# How long does a floating surfactant layer last?

A surfactant in epitaxy is a species that is deposited before the film and moves up to the new surface as the film grows. In the problems below it keeps the film growing layer by layer as long as its coverage is high enough. Each new layer buries a little of it, so the supply runs down. The problems find how many layers can be grown before the coverage is too low, and end with Pb as surfactant for Co on Cu(111).

**Conventions**

- The coverage $\theta$ is the amount of surfactant on the surface, with $\theta=1$ for one complete surfactant layer. This unit refers to the surfactant's own packing, not to the number of substrate sites.
- $\theta_0$ is the coverage before the first film layer, and $\theta_n$ is the coverage when film layer $n$ is finished.
- $\theta_c>0$ is the necessary coverage: the growth mode is kept as long as $\theta\ge\theta_c$. The start satisfies $\theta_0\ge\theta_c$.
- $R$ is the fraction of the surfactant that moves to the new surface with each layer, where $0<R<1$.

**Premises**

- $R$ is the same for every layer and every coverage.
- Buried surfactant does not return.
- There is no desorption and no resupply, except where a problem introduces them.

## Problem 1: Where does the surfactant go?

Find the coverage after $n$ layers and the amount buried in layer $j$. Check that no surfactant is missing from the balance. How deep, on average, does an atom travel with the surface before it is buried?

### Solution

Layer $n$ starts with coverage $\theta_{n-1}$ and passes the fraction $R$ upward:

$$\theta_n=R\,\theta_{n-1}.$$

Applying this step $n$ times from $\theta_0$ gives

$$\theta_n=\theta_0R^n .$$

The amount lost while layer $j$ is made is assigned to that layer:

$$b_j=\theta_{j-1}-\theta_j=(1-R)\,\theta_0R^{\,j-1}.$$

The sum over the first $n$ layers is a geometric series:

$$\sum_{j=1}^{n}b_j=(1-R)\,\theta_0\,\frac{1-R^n}{1-R}=\theta_0-\theta_0R^n .$$

Adding the surface coverage $\theta_0R^n$ gives back $\theta_0$, so the balance closes.

For a film that grows without end, the fraction of all surfactant atoms buried in layer $j$ is $b_j/\theta_0=(1-R)R^{j-1}$. The mean layer number at burial is therefore

$$\langle j\rangle=\sum_{j=1}^{\infty}j\,(1-R)R^{\,j-1}=\frac{1}{1-R}.$$

If $N_s$ is the number of surfactant atoms per area at $\theta=1$, and $d$ is the thickness of one film layer, the mean concentration of surfactant in layer $j$ is

$$C_j=\frac{N_s\,b_j}{d}=\frac{N_s(1-R)\,\theta_0R^{\,j-1}}{d}.$$

The first layer thus has the highest concentration, and each later layer has $R$ times that of the layer before.

## Problem 2: How many layers can be grown?

Find the largest number $N$ of finished layers for which the coverage is still at least $\theta_c$. Then turn the result around: which $R$, and which initial coverage, does a film of $M$ layers need?

### Solution

The condition is $\theta_0R^n\ge\theta_c$. The logarithm is an increasing function, so taking it on both sides keeps the direction of the inequality:

$$\ln\theta_0+n\ln R\ge\ln\theta_c .$$

Since $R<1$, $\ln R$ is negative. Writing $\ln R=-\ln(1/R)$ makes the sign visible:

$$n\,\ln\frac1R\le\ln\frac{\theta_0}{\theta_c}.$$

Division by the positive number $\ln(1/R)$ gives the lifetime in layers:

$$n\le x,\qquad x=\frac{\ln(\theta_0/\theta_c)}{\ln(1/R)} .$$

Layers are counted in whole numbers, so

$$N=\lfloor x\rfloor ,$$

where the brackets mean rounding down. Layer $N+1$ still starts with enough surfactant, but it ends with too little.

For a film of $M$ layers, the condition $\theta_0R^M\ge\theta_c$ can be solved for either quantity:

$$R\ge\left(\frac{\theta_c}{\theta_0}\right)^{1/M},\qquad \theta_0\ge\theta_cR^{-M}.$$

The two ways of extending the lifetime differ. Doubling $\theta_0$ adds $\ln2/\ln(1/R)$ to $x$, whatever $x$ was before. Halving $\ln(1/R)$ doubles $x$.

## Problem 3: Can the logarithm of R be avoided?

Let $\theta_0>\theta_c$ and write $L=\ln(\theta_0/\theta_c)$. A quick estimate replaces $\ln(1/R)$ by the buried fraction $1-R$, which gives $x\approx L/(1-R)$. Is this estimate too high or too low, and by how many layers at most? Also express the decay of the coverage by a length.

### Solution

The logarithm is an integral:

$$\ln\frac1R=\int_R^1\frac{dt}{t}.$$

Between $R$ and 1 the integrand lies between 1 and $1/R$, and the interval has the length $1-R$. Hence

$$1-R<\ln\frac1R<\frac{1-R}{R}.$$

Dividing $L$ by these three quantities reverses the order:

$$\frac{R\,L}{1-R}<x<\frac{L}{1-R}.$$

The quick estimate is the upper bound, so it is too high. The two bounds differ by

$$\frac{L}{1-R}-\frac{RL}{1-R}=L ,$$

so the error is less than $L$ layers. For $\theta_0=2\theta_c$ this is less than 0.693 of a layer, for every $R$ between 0 and 1. Even so, an error below one layer can change the rounded number $N$ by one.

For the decay length, let $z=nd$ be the film thickness after $n$ layers. Then

$$\theta_n=\theta_0e^{-n\ln(1/R)}=\theta_0e^{-z/\Lambda},\qquad \Lambda=\frac{d}{\ln(1/R)} .$$

The lifetime expressed as a thickness is $xd=\Lambda L$.

## Problem 4: How is R found from a coverage reading?

The coverage is $\theta_0$ at the start and is read again as $\theta_m$ after $m$ layers, with $\theta_m<\theta_0$. Express $x$ through these readings. How does a small error $\delta$ in $\theta_m$ affect $x$, if $\theta_0$ and $\theta_c$ are free of error? At which coverage is the second reading best taken?

### Solution

From $\theta_m=\theta_0R^m$ follows

$$R=\left(\frac{\theta_m}{\theta_0}\right)^{1/m},\qquad \ln\frac1R=\frac1m\ln\frac{\theta_0}{\theta_m}.$$

Inserting this in the lifetime gives

$$x=m\,\frac{\ln(\theta_0/\theta_c)}{\ln(\theta_0/\theta_m)} .$$

To find the effect of an error, differentiate with respect to $\theta_m$. The denominator has the derivative $-1/\theta_m$, so

$$\frac{dx}{d\theta_m}=\frac{x}{\theta_m\ln(\theta_0/\theta_m)} .$$

To first order in $\delta$, the relative error of the lifetime is

$$\frac{\delta x}{x}=\frac{\delta}{\theta_m\ln(\theta_0/\theta_m)} .$$

With $u=\theta_m/\theta_0$ the denominator is $\theta_0\,u\ln(1/u)$. For a fixed $\delta$ the error is smallest where $u\ln(1/u)$ is largest. Its derivative is $\ln(1/u)-1$, which is positive for $u<1/e$ and negative for $u>1/e$. The best reading is thus at $\theta_m=\theta_0/e$.

If the reading has to be taken while the growth mode is still kept, $\theta_m$ may not fall below $\theta_c$. For $\theta_c>\theta_0/e$, the best allowed reading is then at $\theta_m=\theta_c$, because the error decreases all the way down to that coverage. As $\theta_m$ approaches $\theta_0$, the logarithm approaches zero, and the relative error grows without bound.

## Problem 5: Does slower growth help?

Consider pulsed deposition. Each film layer arrives in a pulse of zero duration and covers all the surfactant. A pause $\tau$ follows. During the pause each covered atom changes places with the film atoms above it at the rate $\Gamma$ and so reaches the surface. Atoms that are still covered when the next pulse comes are buried for good. The coverage is read, and compared with $\theta_c$, at the end of each pause.

(a) Find $R$ without desorption, and find how it changes if the pause is made $g$ times as long.

(b) Now let atoms on the surface desorb at the rate $k$, with $0<k<\Gamma$. Which pause gives the longest lifetime?

### Solution

**(a)** A covered atom stays covered for the whole pause with probability $e^{-\Gamma\tau}$. The others reach the surface:

$$R=1-e^{-\Gamma\tau}.$$

The buried fraction is $1-R=e^{-\Gamma\tau}$. A pause of length $g\tau$ turns it into $e^{-g\Gamma\tau}$, so the new fraction $R_g$ obeys

$$1-R_g=(1-R)^g .$$

This relation needs neither $\Gamma$ nor $\tau$ separately. Without desorption, a longer pause brings $R$ closer to 1 and lengthens the lifetime.

**(b)** An atom reaches the surface between the times $t$ and $t+dt$ with probability $\Gamma e^{-\Gamma t}dt$. It then has to survive desorption for the rest of the pause, which has the probability $e^{-k(\tau-t)}$. The fraction on the surface at the end is

$$R(\tau)=\int_0^\tau\Gamma e^{-\Gamma t}e^{-k(\tau-t)}dt=\frac{\Gamma}{\Gamma-k}\left(e^{-k\tau}-e^{-\Gamma\tau}\right).$$

This is again a constant factor per layer, so the lifetime formula holds with this $R$. The derivative is

$$\frac{dR}{d\tau}=\frac{\Gamma}{\Gamma-k}\left(\Gamma e^{-\Gamma\tau}-ke^{-k\tau}\right).$$

It is positive for short pauses and negative for long ones. It changes sign once, at

$$\tau^*=\frac{\ln(\Gamma/k)}{\Gamma-k}.$$

At this pause $\Gamma e^{-\Gamma\tau^*}=ke^{-k\tau^*}$. Inserting this in $R(\tau)$ gives

$$R(\tau^*)=\frac{\Gamma}{\Gamma-k}\,e^{-k\tau^*}\left(1-\frac{k}{\Gamma}\right)=e^{-k\tau^*}.$$

The longest lifetime is therefore

$$x^*=\frac{\ln(\theta_0/\theta_c)}{k\tau^*} .$$

As a model example, take the assumed rates $\Gamma$ = 0.1 s⁻¹ and $k$ = 10⁻⁵ s⁻¹, with $\theta_0=2\theta_c$. The best pause is 92.1 s.

| Pause | Length (s) | Lifetime $x$ (layers) |
|---|---|---|
| $\tau^*/2$ | 46.1 | 66.6 |
| $\tau^*$ | 92.1 | 752 |
| $2\tau^*$ | 184 | 398 |

In this example, halving the best pause costs more layers than doubling it.

How does the lifetime change when the pause is shorter or longer than the best one? The plot shows $x$ against $\tau$ for $\Gamma$ = 0.1 s⁻¹, $k$ = 10⁻⁵ s⁻¹ and $\theta_0=2\theta_c$. The lifetime climbs steeply towards its maximum at $\tau^*$ and falls more gradually beyond it.

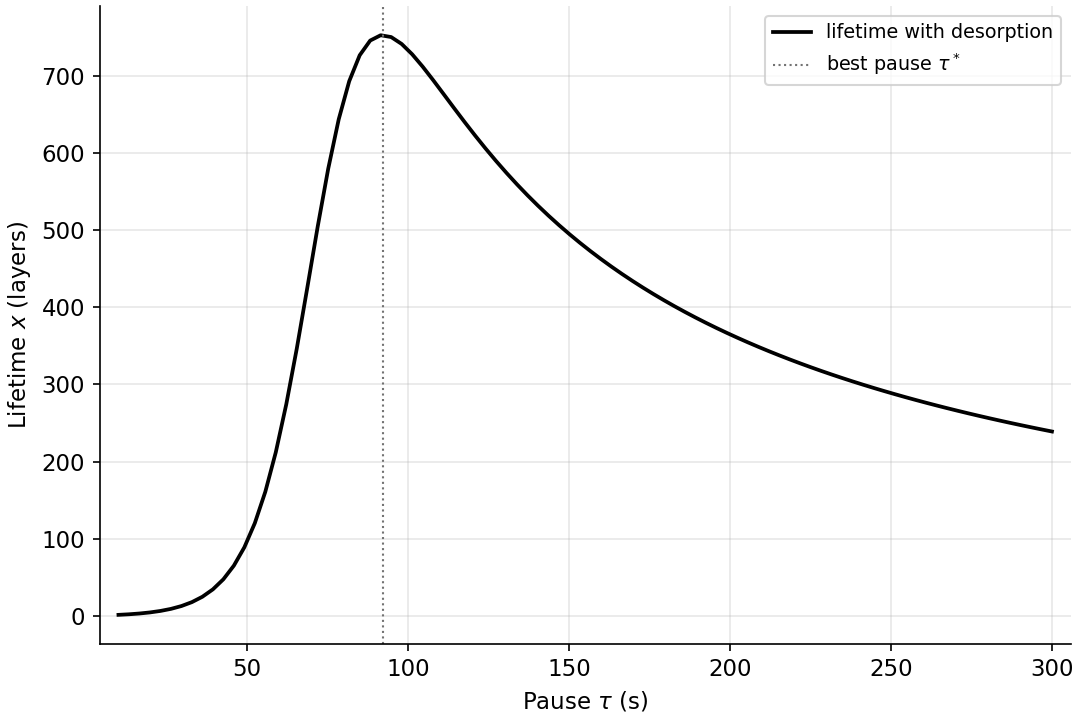

## Problem 6: How much resupply keeps the layer alive?

Desorption is absent again. Before each film layer, a dose $s$ of surfactant is added to the surface. Which dose keeps the coverage at or above $\theta_c$ for any number of layers?

### Solution

The film layer passes on the fraction $R$ of the old coverage and of the new dose:

$$\theta_n=R\,(\theta_{n-1}+s).$$

A coverage that repeats itself satisfies $\theta^*=R(\theta^*+s)$, so

$$\theta^*=\frac{R\,s}{1-R}.$$

Subtracting this equation from the step above gives $\theta_n-\theta^*=R(\theta_{n-1}-\theta^*)$, and hence

$$\theta_n=\theta^*+(\theta_0-\theta^*)R^n=(1-R^n)\,\theta^*+R^n\theta_0 .$$

The coverage is a weighted mean of $\theta^*$ and $\theta_0$. If both are at least $\theta_c$, so is every $\theta_n$. If $\theta^*<\theta_c$, the coverage approaches $\theta^*$ and eventually falls below $\theta_c$. The condition is therefore $\theta^*\ge\theta_c$, or

$$s\ge\theta_c\,\frac{1-R}{R}.$$

For $s=0$ the formula for $\theta_n$ returns to $\theta_0R^n$.

## Problem 7: Pb during Co growth on Cu(111)

A Cu(111) surface is covered with Pb, and Co is then deposited in pulses as in Problem 5. The exercise gives a Pb coverage of 1 at the start and of 0.90 after 10 Co layers. The second reading may be off by 0.02 in either direction. The target is a film of 100 Co layers.

The model assumes a necessary coverage of 0.5, a Co layer thickness of 0.2 nm and a Pb density of 9 × 10¹⁴ cm⁻² at $\theta=1$. It also assumes that $R$ is the same from the first Co layer on Cu to the last, that Pb does not desorb, and that the surface holds at most one complete Pb layer.

(a) How many layers does the Pb last?

(b) Does the reading error decide whether the target is met?

(c) How can the target be reached?

### Solution

**(a) Lifetime.** Problem 4 gives $R$ = 0.98952, so each Co layer buries 1.05 % of the Pb on the surface. The lifetime formula gives

$$x=\frac{\ln(\theta_0/\theta_c)}{\ln(1/R)}$$

with the value 65.79. Rounded down, the Pb lasts for $N$ = 65 layers, or 13 nm of Co. The coverages around this limit confirm the count:

| Finished Co layers | Pb coverage |
|---|---|
| 0 | 1 |
| 10 | 0.90 |
| 65 | 0.5042 |
| 66 | 0.4989 |
| 100 | 0.3487 |

The Pb that is lost ends up in the film. By Problem 1, the first Co layer contains 4.72 × 10²⁰ cm⁻³ of Pb, and layer $N$ contains 2.40 × 10²⁰ cm⁻³.

**(b) Reading error.** The lifetime rises with $\theta_m$, so the ends of the error range give its limits. The lower reading gives $x$ = 54.2 and the upper one gives $x$ = 83.1. Both lie below 100, so the target is missed over the whole range.

**(c) Reaching the target.** A thicker initial Pb deposit is ruled out: by Problem 2, the first reading pair would require $\theta_0$ = 1.43, which is more than one complete layer. Three other routes are worked out here. Each is designed for the lower reading, which gives the smallest $R$, namely 0.98730.

*Longer pauses.* The target needs $R\ge(\theta_c/\theta_0)^{1/M}$ with $M$ = 100, which is 0.99309. By Problem 5(a), the pause has to be lengthened by at least the factor

$$g=\frac{\ln(1-R_{\text{needed}})}{\ln(1-R)} ,$$

which is 1.140. With a chosen factor of 1.2, the lifetime becomes $x$ = 130, and the target is met. The gain in lifetime is larger here than the factor in time.

*One refill.* Growth stops after 50 layers, and Pb is added until the coverage is back at $\theta_0$. Each half of the film is shorter than the lifetime of 54.2 layers, so the coverage stays high enough throughout. The refill is 0.472 of a complete Pb layer, or 4.25 × 10¹⁴ cm⁻².

*A dose before every layer.* By Problem 6, a dose of at least 0.00643 of a complete Pb layer before each Co layer keeps the coverage at or above $\theta_c$ for any number of layers. With the smallest dose, the limit of one complete layer is respected if dosing begins once the coverage has fallen far enough to leave room for the dose, and before it falls below $\theta_c$.

These numbers belong to the model with its assumed parameters. The lifetime in layers depends on the readings and on $\theta_c$; the layer thickness and the Pb density enter the film thickness, the concentrations and the refill per area.